# Where does correlation change the rotation of the electron flow?

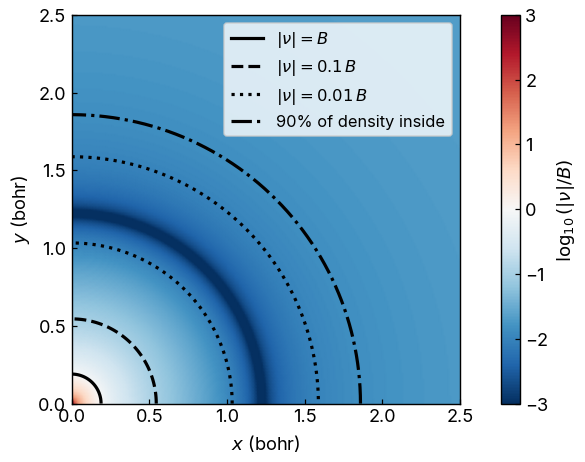

Two electrons that repel each other share a planar harmonic trap, a model rather than a real atom. A magnetic field $B=4br^2$ points out of the plane. In atomic units, the local rotation (curl) of the electrons' velocity field is $B+\nu$. A single shared orbital would give $B$ alone; the vorticity $\nu$ comes from correlation. It is calculated to first order in $b$, without the coupling of the spins to the field.

The density is Gaussian, $\rho\propto e^{-ar^2}$.

## Exercise

1. What share of the density lies where $|\nu|$ exceeds 10% of $B$?
2. What share lies where $|\nu|$ is below 1% of $B$?
3. Would a field ten times weaker change these shares?

## Solution

**Calibrating the density.** The share outside radius $r$ is $e^{-ar^2}$. It equals 0.1 at the dash-dotted arc, $R\approx1.86$ bohr, so at any other radius it is

$$f(r)=10^{-(r/R)^2}.$$

**1.** The 10% limit is the dashed arc, at $r\approx0.55$ bohr. The region inside it holds

$$1-10^{-(0.55/1.86)^2}\approx0.18.$$

Further out, the colour never returns to $-1$ within the map. So correlation matters at the 10% level for about 18% of the density. For the solid arc, at 0.19 bohr, the same formula gives only 2%: $\nu$ outweighs the field only in a tiny central region, where $B$ goes to zero and $\nu$ doesn't.

**2.** The two dotted arcs, at about 1.03 and 1.59 bohr, enclose a ring around the dark band where $\nu$ passes through zero. Its share is

$$f(1.03)-f(1.59)\approx0.49-0.19=0.30.$$

For roughly three tenths of the density, $B$ alone is accurate to better than 1%.

**3.** No. To first order, $\nu$ and $B$ are both proportional to $b$, so their ratio stays the same and every arc stays in place. A weaker field slows both rotations equally; it doesn't make correlation relatively less important.